Student: Flash cells programmed in threshold steps of size D end up with a threshold error spread over D. A uniform error has standard deviation D/√12. Why is that not the whole story for the weight error?

Lecturer: Because the weight is a current, and in subthreshold the current depends exponentially on the threshold. Take an n-channel cell read at a fixed control-gate voltage V_G, with the drain voltage, the temperature T and the slope factor n the same for all cells. The premise for the read current is

I = I₀ exp[q(V_G − V_T)/(nkT)],

where V_T is the threshold voltage, q the positive elementary charge, k Boltzmann's constant and I₀ a prefactor common to all cells. This law is assumed to hold for every final threshold considered. The weight w is I divided by a fixed reference current.

Student: You also need the distribution of V_T. I don't accept "uniform" just because it is convenient.

Lecturer: Then let us get it from the programming loop. A cell starts at a threshold V₀ below the verify level V_v. Each pulse raises the threshold by exactly D. After each pulse the threshold is compared with V_v without error, and the pulses stop as soon as V_T ≥ V_v. The threshold then stays where it is.

Before the last pulse the threshold was below V_v, so after it the threshold is below V_v + D. The overshoot x = V_T − V_v therefore satisfies

0 ≤ x < D.

Student: That gives the range, not the density.

Lecturer: The density needs a premise about the starting thresholds. Let V₀ be uniform over an interval of length MD below V_v, with M a positive whole number. Pulses change the threshold by whole multiples of D, so a given overshoot x is reached from those starting values that differ from V_v + x by a whole multiple of D. The interval, taken with one endpoint included, contains exactly M of them. Each contributes a density 1/(MD), so

p(x) = M · 1/(MD) = 1/D.

That is the uniform distribution over one step.

Student: Fine. Now put it into the current.

Lecturer: Write x = uD, with u uniform between 0 and 1, and define the dimensionless step

a = qD/(nkT) > 0.

With w_v the weight of a cell that stops exactly at V_v, the current law becomes

w = w_v exp(−au).

The minus sign says that a higher threshold gives a smaller current.

Student: Relative variance can mean several things. Relative to what?

Lecturer: To the square of the mean weight. The convention is

r = (⟨w²⟩ − ⟨w⟩²)/⟨w⟩² = ⟨w²⟩/⟨w⟩² − 1,

where the angle brackets average over u. The two moments are elementary integrals:

⟨w⟩ = w_v ∫₀¹ exp(−au) du = w_v (1 − e^(−a))/a,

⟨w²⟩ = w_v² ∫₀¹ exp(−2au) du = w_v² (1 − e^(−2a))/(2a).

Divide the second by the square of the first. The factor w_v² cancels:

⟨w²⟩/⟨w⟩² = (a/2)(1 − e^(−2a))/(1 − e^(−a))².

Since 1 − e^(−2a) = (1 − e^(−a))(1 + e^(−a)), one factor cancels as well:

⟨w²⟩/⟨w⟩² = (a/2)(1 + e^(−a))/(1 − e^(−a)).

Multiply numerator and denominator by e^(a/2). The numerator becomes 2 cosh(a/2) and the denominator 2 sinh(a/2), so

r = (a/2) coth(a/2) − 1.

Student: The verify level has vanished. Do a large weight and a small weight really have the same relative error?

Lecturer: Under these premises, yes. Moving V_v multiplies all the weights of that level by one common factor, which drops out of r. The absolute standard deviation, √r ⟨w⟩, does scale with the weight.

Student: Suppose I had the sign wrong and the current grew with threshold. Would your formula notice?

Lecturer: No, and it should not. Reversing the sign replaces a by −a. Both a/2 and coth(a/2) are odd, so their product is unchanged. Equivalently, u and 1 − u have the same distribution, so exp(au) = e^a exp[−a(1 − u)] is distributed as a constant times exp(−au).

Student: My first estimate should still come out for small steps. Show me.

Lecturer: Put y = a/2 and write

r = (y cosh y − sinh y)/sinh y.

The power series give y cosh y − sinh y = y³/3 + terms of order y⁵, and sinh y = y + terms of order y³. Hence r/y² tends to 1/3 as y tends to 0, which means

r → a²/12 for a → 0.

The relative standard deviation tends to a/√12. This is your threshold deviation D/√12 multiplied by q/(nkT), the magnitude of the logarithmic slope of the current.

Student: And when a is not small, is my estimate too low? The exponential ought to make things worse.

Lecturer: It is too high, for every a > 0. The claim r < y²/3 is equivalent to

(1 + y²/3) sinh y − y cosh y > 0,

because sinh y is positive. Expand the left side in powers of y. The coefficient of y vanishes, and for k ≥ 1 the coefficient of y^(2k+1) is

1/(2k+1)! + 1/[3(2k−1)!] − 1/(2k)! = 4k(k − 1)/[3(2k+1)!].

It is zero for k = 1 and positive for every k ≥ 2. The sum is therefore positive, and

r < a²/12.

Student: So what does r do for coarse steps, if not grow as a²?

Lecturer: Subtract a/2 − 1 from it:

r − (a/2 − 1) = (a/2)[coth(a/2) − 1] = a/(e^a − 1).

The right side tends to 0 as a grows, so r approaches the straight line a/2 − 1.

Compare the full r with the fine-step expression a²/12 and the straight line a/2 − 1, all drawn against the dimensionless step a. The full curve starts out along the parabola, falls below it as the steps get coarser, and settles onto the line from above.

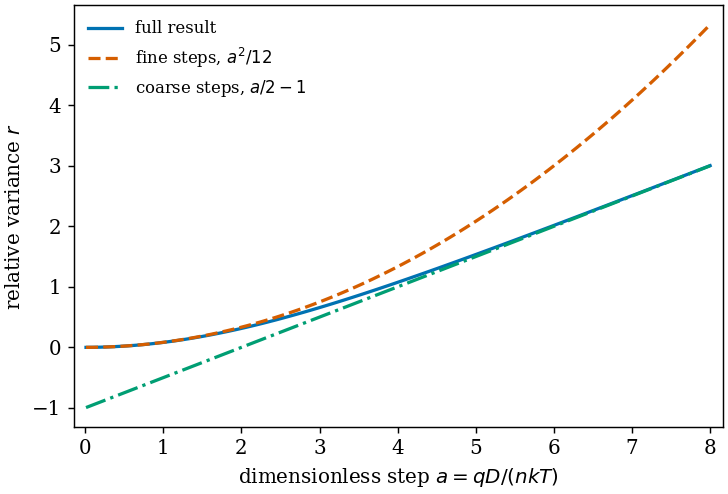

The bound also gives a design rule. If the relative standard deviation is to stay below a chosen value δ, it is sufficient to take

D ≤ √12 δ nkT/q,

since then r < a²/12 ≤ δ².

Student: One more objection. I would calibrate the array to the weight at the middle of the step, not to the mean. Does r then still describe my error?

Lecturer: It describes the random part. Let w_t be the target weight and g = ⟨w⟩/w_t. Expanding the square gives

⟨(w/w_t − 1)²⟩ = g²(1 + r) − 2g + 1 = g²r + (g − 1)².

The first term is the spread and the second is a systematic offset. With the target at the mean, g = 1 and the mean-square relative error equals r. With the target at mid-step, w_t = w_v e^(−a/2), so

g = (1 − e^(−a))/(a e^(−a/2)) = (2/a) sinh(a/2).

The series of sinh(a/2) has positive terms beyond a/2, so g > 1: the mean weight lies above the mid-step weight, and your calibration leaves an offset.

Student: Then give me numbers for coarse multilevel programming.

Lecturer: Take a model cell with a step D = 100 mV at T = 300 K and an assumed slope factor n = 1.5. The dimensionless step is

a = qD/(nkT) = 2.58.

The full formula gives

r = (a/2) coth(a/2) − 1 = 0.501,

and so a relative standard deviation √r of 70.8 %. The fine-step expression gives a²/12 = 0.554, or 74.4 % for the standard deviation, which is higher, as the bound requires. From the lower to the upper end of the step the current falls by a factor e^a = 13.2. If the target were the mid-step weight, the mean would exceed it by the factor g = 1.30. For this model cell, one verify level with 100 mV steps therefore leaves a random weight error of 70.8 % of the mean weight.